# Friction coefficient of a slow ion in an electron gas

**Statement.** An ion of charge number $Z_1$ moves with speed $v\ll v_F$ through a free-electron gas of density $n$ at zero temperature. Its energy loss per unit path is
$$-\frac{dE}{dx}=\gamma v,\qquad \gamma=n\,m\,v_F\,\sigma_{\rm tr},\qquad \sigma_{\rm tr}=\frac{4\pi}{k_F^2}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1}),$$
where the phase shifts $\delta_l$ are taken at the Fermi wave number $k_F$ and obey the Friedel sum rule. In the first Born approximation with Thomas–Fermi screening,
$$\gamma_B=\frac{2Z_1^2e^4m^2}{3\pi\hbar^3}\left[\ln\!\left(1+\frac{\pi}{\alpha r_s}\right)-\frac{1}{1+\alpha r_s/\pi}\right],\qquad \alpha=\left(\frac{4}{9\pi}\right)^{1/3}=0.521.$$

**Conventions.** $E$ is the kinetic energy of the ion and $m$ the electron mass. The symbol $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_0$, so the Bohr radius is $a_0=\hbar^2/(me^2)$. The density is $n=k_F^3/(3\pi^2)$, both spins included, and $v_F=\hbar k_F/m$. The density parameter $r_s$ is defined by $n^{-1}=\tfrac{4\pi}{3}(r_sa_0)^3$, which gives $k_Fa_0=1/(\alpha r_s)$.

**Premises.** The electrons are independent. The ion is so heavy that its recoil is ignored, and it carries a rigid, central, screened potential. The force is kept to first order in $v$.

## Problem 1. From scattering to friction

**Show that** the force on the ion is $\mathbf F=-n\,m\,v_F\,\sigma_{\rm tr}(v_F)\,\mathbf v$, where $\sigma_{\rm tr}=\int(1-\cos\theta)\,|f(\theta)|^2\,d\Omega$ and $f$ is the scattering amplitude.

**Solution.** In the rest frame of the ion the potential is static and the scattering is elastic. Let $w_{\mathbf k\mathbf k'}$ be the scattering rate and $f_{\mathbf k}$ the occupation. The momentum given to the ion per unit time is
$$\mathbf F=\sum_{\mathbf k,\mathbf k'}w_{\mathbf k\mathbf k'}\,\hbar(\mathbf k-\mathbf k')\,f_{\mathbf k}(1-f_{\mathbf k'}).$$
For a central potential $w_{\mathbf k\mathbf k'}=w_{\mathbf k'\mathbf k}$. The term with $f_{\mathbf k}f_{\mathbf k'}$ is then a symmetric factor times an antisymmetric one, and its sum vanishes. The Pauli principle therefore drops out of the total force.

An electron of velocity $\mathbf u$ in this frame loses on average the fraction $1-\cos\theta$ of its forward momentum when it is scattered by $\theta$; the transverse parts cancel by axial symmetry. With $g=2(m/2\pi\hbar)^3$ states per unit volume of real space and of velocity space,
$$\mathbf F=g\int d^3u\; f_0(|\mathbf u+\mathbf v|)\;m\mathbf u\,u\,\sigma_{\rm tr}(u),$$
because an electron with velocity $\mathbf u$ here has velocity $\mathbf u+\mathbf v$ in the frame of the metal, where the Fermi sphere $f_0$ is centred.

To first order in $v$, $f_0(|\mathbf u+\mathbf v|)=f_0(u)-(\mathbf v\cdot\hat{\mathbf u})\,\delta(u-v_F)$. The isotropic term gives no force. The second term gives, along $\mathbf v$,
$$F=-g\,m\,v\,\sigma_{\rm tr}(v_F)\,v_F^4\int\cos^2\vartheta\,d\Omega=-\left(\frac{4\pi}{3}g\,v_F^3\right)m\,v_F\,\sigma_{\rm tr}(v_F)\,v .$$
The bracket is $n$. The work done against this force per unit path is $-dE/dx=\gamma v$ with $\gamma=n\,m\,v_F\,\sigma_{\rm tr}$.

## Problem 2. The transport cross section in phase shifts

**Show that** $\sigma_{\rm tr}=(4\pi/k_F^2)\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1})$, and hence
$$\gamma=\frac{4\hbar k_F^2}{3\pi}\sum_{l=0}^{\infty}(l+1)\sin^2(\delta_l-\delta_{l+1}).$$

**Solution.** The partial-wave amplitude is
$$f(\theta)=\frac1{k_F}\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$
The norm of $P_l$ is $\int P_l^2\,d\Omega=4\pi/(2l+1)$. The recursion $(2l+1)\cos\theta\,P_l=(l+1)P_{l+1}+l\,P_{l-1}$ shows that $\cos\theta$ couples neighbouring $l$ alone. Therefore
$$\sigma_{\rm tr}=\frac{4\pi}{k_F^2}\left[\sum_l(2l+1)\sin^2\delta_l-2\sum_l(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})\right].$$
Write $2l+1=(l+1)+l$ and shift the index in the part with $l$. The phase shifts are taken to fall off fast enough for this rearrangement. Each $l$ then contributes $(l+1)$ times
$$\sin^2\delta_l+\sin^2\delta_{l+1}-2\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})=\sin^2(\delta_l-\delta_{l+1}).$$
Multiplication by $n\hbar k_F=\hbar k_F^4/(3\pi^2)$ gives $\gamma$.

## Problem 3. The Friedel sum rule and an s-wave model

**Show that** if a proton scatters in the s wave alone, with $0\le\delta_0<\pi$, its friction coefficient is $\gamma_s=4\hbar k_F^2/(3\pi)$.

**Solution.** For an ion whose charge is fully screened by independent, spin-degenerate electrons, the Friedel sum rule reads
$$\frac2\pi\sum_l(2l+1)\,\delta_l(k_F)=Z_1 .$$
With $Z_1=1$ and $\delta_l=0$ for $l\ge1$ it requires $\delta_0=\pi/2$. The sum in Problem 2 then has the single term $\sin^2(\pi/2)=1$.

## Problem 4. Born approximation with Thomas–Fermi screening

**Show that** $\gamma=\gamma_B$ if the screened potential is that of linear Thomas–Fermi theory and $f$ is the first Born amplitude.

**Solution.** Let $V(r)$ be the potential energy of an electron near the ion. The local density changes by $-(dn/d\mu)V$, where $\mu=\hbar^2k_F^2/2m$ and $dn/d\mu=mk_F/(\pi^2\hbar^2)$. Poisson's equation becomes
$$\nabla^2V=\kappa^2V+4\pi Z_1e^2\delta(\mathbf r),\qquad \kappa^2=4\pi e^2\frac{dn}{d\mu}=\frac{4k_F}{\pi a_0},$$
with the decaying solution $V=-Z_1e^2e^{-\kappa r}/r$. For wave-number transfer $q=2k_F\sin(\theta/2)$ the Born amplitude is
$$f=-\frac{2m}{\hbar^2q}\int_0^\infty rV\sin(qr)\,dr=\frac{2Z_1}{a_0(q^2+\kappa^2)} .$$
Since $1-\cos\theta=q^2/(2k_F^2)$ and $d\Omega=2\pi q\,dq/k_F^2$ after the azimuthal integration,
$$\sigma_{\rm tr}=\frac{4\pi Z_1^2}{a_0^2k_F^4}\int_0^{2k_F}\frac{q^3\,dq}{(q^2+\kappa^2)^2}=\frac{2\pi Z_1^2}{a_0^2k_F^4}\left[\ln(1+X)-\frac{1}{1+1/X}\right],$$
where
$$X=\frac{4k_F^2}{\kappa^2}=\pi k_Fa_0=\frac{\pi}{\alpha r_s}.$$
Multiplication by $n\hbar k_F$ cancels $k_F^4$ and leaves the prefactor $2Z_1^2\hbar/(3\pi a_0^2)$. This equals $2Z_1^2e^4m^2/(3\pi\hbar^3)$, because $a_0=\hbar^2/(me^2)$.

## Problem 5. The Born phase shifts obey the sum rule

**Show that** the first-order phase shifts of the potential in Problem 4 are
$$\delta_l^B=\frac{Z_1}{k_Fa_0}\,Q_l(z),\qquad Q_l(z)=\frac12\int_{-1}^{1}\frac{P_l(t)}{z-t}\,dt,\qquad z=1+\frac2X,$$
and that they satisfy the Friedel sum rule for every $r_s$.

**Solution.** With $t=\cos\theta$ one has $q^2+\kappa^2=2k_F^2(z-t)$, so the Born amplitude is
$$f=\frac{Z_1}{a_0k_F^2}\,\frac1{z-t}.$$
To first order in the phase shifts the partial-wave amplitude is $f=k_F^{-1}\sum_l(2l+1)\,\delta_l^BP_l(t)$. Projection on $P_l$ gives the stated $\delta_l^B$.

The Legendre series of $1/(z-t)$ converges at $t=1$ because $z>1$. There $P_l(1)=1$, so
$$\sum_l(2l+1)\,\delta_l^B=k_Ff(\theta=0)=\frac{Z_1}{k_Fa_0(z-1)}=\frac{Z_1X}{2k_Fa_0}=\frac{\pi Z_1}{2},$$
which is the sum rule.

In the same first-order amplitude, the steps of Problem 2 give $(\delta_l^B-\delta_{l+1}^B)^2$ in place of $\sin^2(\delta_l-\delta_{l+1})$. Thus $\gamma_B$ is the phase-shift formula with each sine replaced by its argument.

## Problem 6. A slow proton in a metal line

A proton with kinetic energy $E=100$ eV moves in a metal line, modelled as an electron gas with an assumed $r_s=4$. **Find** $\gamma$, the initial energy loss and the path length to rest in three models:

- **A:** the Born formula $\gamma_B$;
- **B:** the Born phase shifts $\delta_l^B$ inserted in the full sine formula;
- **C:** the s-wave model of Problem 3.

Electronic friction is taken as the sole force on the proton.

**Answer.**

| Model | $\gamma$ in $\hbar/a_0^2$ | $-dE/dx$ in eV/nm | Path in nm |
|---|---|---|---|
| A | 0.0675 | 2.20 | 91.1 |
| B | 0.0544 | 1.77 | 113 |
| C | 0.0977 | 3.18 | 62.9 |

**Solution.** The assumed density parameter gives $k_Fa_0=0.480$ and $X=1.51$. The proton, of mass $M$, starts at $v=\sqrt{2E/M}$, and $v/v_F=0.132$. This ratio falls as the proton slows.

*Model A.* The square bracket in $\gamma_B$ is $0.318$, and the prefactor for $Z_1=1$ is $2/(3\pi)$ in units of $\hbar/a_0^2$.

*Model B.* Problem 5 gives $z=2.33$, $\delta_0^B=0.958$ and $\delta_1^B=0.145$ in radians. With terms up to $l=7$, the sum $\sum_l(l+1)\sin^2(\delta_l^B-\delta_{l+1}^B)$ is $0.557$. The corresponding sum of squares, which belongs to model A, is $0.691$.

*Model C.* The sum is 1.

*Path.* The equation of motion $M\,dv/dt=-\gamma v$ has the solution $v(t)=v(0)\,e^{-\gamma t/M}$. Its time integral is the path length $Mv(0)/\gamma$.

Model B lies below model A because $\sin^2x<x^2$ for $x\ne0$. Model C lies above both at this density, and its friction is $1.79$ times that of model B. All three models use phase shifts that satisfy the Friedel sum rule. The rule fixes the weighted sum of the $\delta_l$, whereas the friction depends on the differences between neighbouring ones, so the rule by itself does not determine $\gamma$.

The plot below shows the friction coefficients of models A and B, divided by $\gamma_s$ of model C, against $r_s$ for a proton, $Z_1=1$. Both ratios rise with $r_s$, and the gap between A and B widens. Model A overtakes model C at $r_s=6.5$, whereas model B stays below C over the whole range shown.

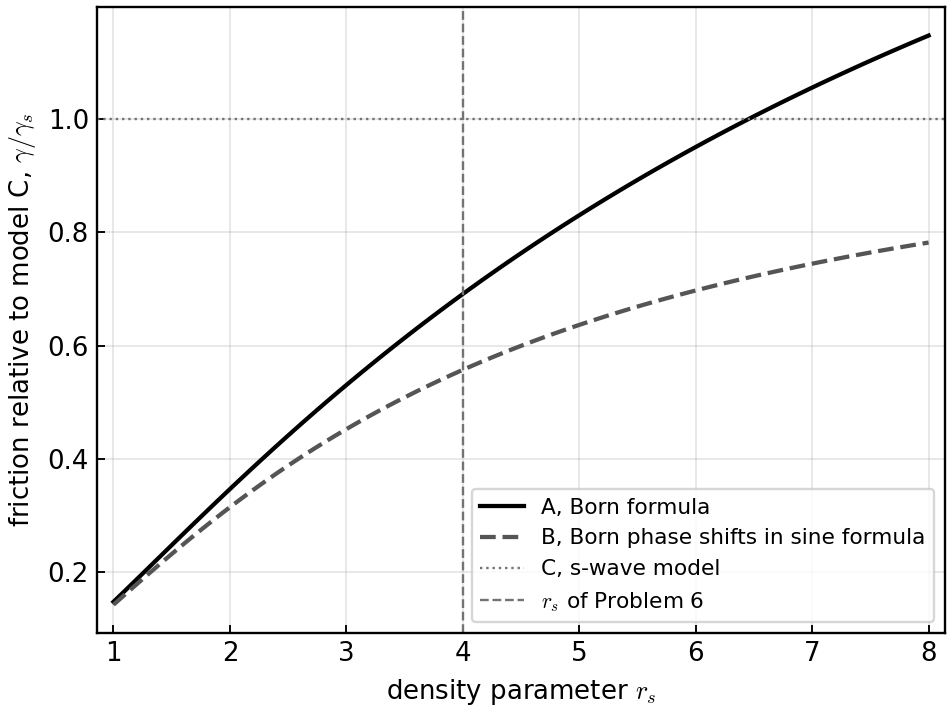

The electron gas enters these results through $r_s$ alone. A jellium model of sodium with the same assumed $r_s$ therefore has the same entries in the table.